**Question: How do I get the specific current and threshold voltage of a mirror transistor from one bias point?**

I have an exercise on a silicon n-channel current mirror. The output transistor is saturated, with source and bulk at 0 V. The readings are made up for the exercise and rounded, with independent standard uncertainties:

- temperature T = 300 K, taken as error-free
- drain current I = 200 nA ± 0.5 %
- gate voltage V_G = 0.452 V ± 1 mV
- transconductance g_m = ∂I/∂V_G = 4.27 µS ± 1 %
- slope factor n = 1.30 ± 0.5 %, independent of V_G

I am to use I = I_S·i, where i = ln²[1 + exp(v/2)], v = (V_P − V_S)/φt, V_P = (V_G − V_T)/n and φt = kT/e. What are I_S and V_T, and how far can I trust them?

**Answer**

Use g_m/I first, because, with n and φt known, it depends on the single unknown i.

**1. Find the inversion coefficient i**

Let x = √i = ln[1 + exp(v/2)]. Then dx/dv = (1 − e⁻ˣ)/2, so

g ≡ nφt·g_m/I = d ln i/dv = (1 − e⁻ˣ)/x.

Your data give g = 0.7175. Since

d ln g/d ln x = x/(eˣ − 1) − 1 < 0 for x > 0,

g falls steadily from 1 to 0, and there is one root: x = 0.705, or i = 0.497.

**2. Find the two parameters**

I_S = I/i = 402 nA.

Inverting the interpolation gives v = 2 ln(e^√i − 1) = 0.0478, hence

V_T = V_G − nφt·v = 450.4 mV.

**3. Carry the errors through**

Write r for a relative error and define K = 2/[1 − x/(eˣ − 1)]. To first order, step 1 gives

δi/i = −K(r_gm + r_n − r_I).

With K = 6.42, a small relative error in g_m is multiplied by that factor in i. Since δv = (δi/i)/g,

δI_S/I_S = K(r_gm + r_n) + (1 − K)r_I

δV_T = δV_G + nφt[(K/g)(r_gm − r_I) + (K/g − v)r_n].

Adding the independent terms in quadrature gives standard uncertainties of 31 nA for I_S and 3.8 mV for V_T.

**4. Check the interpolation itself**

For v → −∞, ln(1 + y) → y with y = exp(v/2), so i → exp(v). For v → +∞, x/(v/2) → 1, so i → (v/2)². 

At finite v, compare the interpolation with the charge model 2q + ln q = v, i = q² + q, where q is the normalized inversion charge at the source and the charge at the saturated drain is set to zero. At v = 0:

- interpolation: i = ln²2 = 0.480
- charge model: q = 0.426, i = 0.608

The interpolation is 21.0 % below the charge model there.

Now fit your data with the charge model. It has di/dv = q, so g = 1/(1 + q) and q = 1/g − 1. This yields

I_S = I/(q² + q) = 365 nA

V_T = V_G − nφt(2q + ln q) = 456.9 mV.

The shifts, 38 nA down and 6.5 mV up, both exceed the standard uncertainties from step 3. For these readings, the choice between the two models therefore matters more than the data errors, so quote the model along with I_S and V_T.

How much does I_S depend on the g_m reading, and how much on the model? The plot shows I_S from both models against g_m, with I = 200 nA, n = 1.30 and T = 300 K held fixed; the vertical lines mark your reading plus and minus its standard uncertainty. Both curves rise steeply with g_m, and the interpolation gives the larger I_S over the plotted range, with a gap that widens as g_m increases.

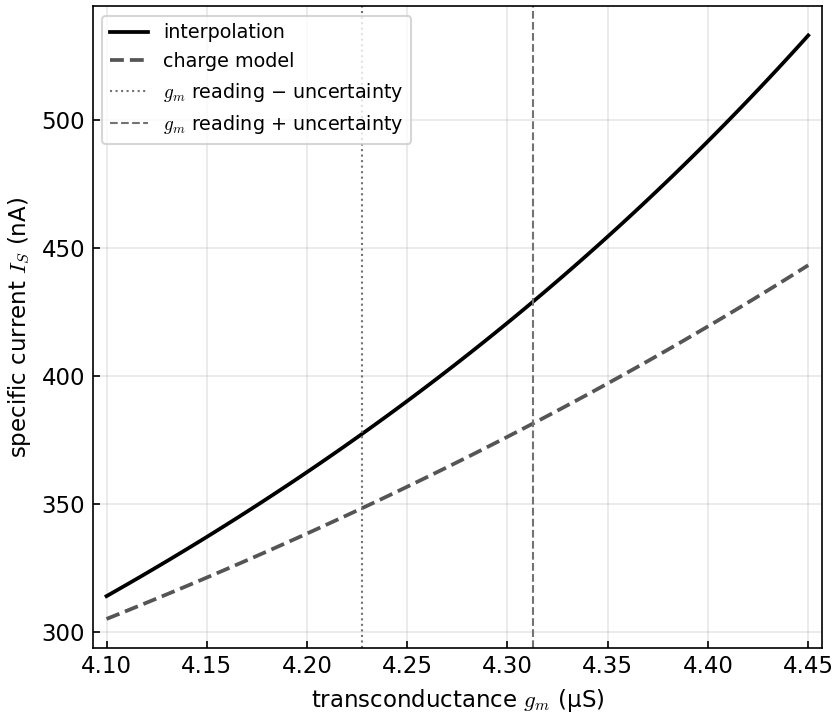

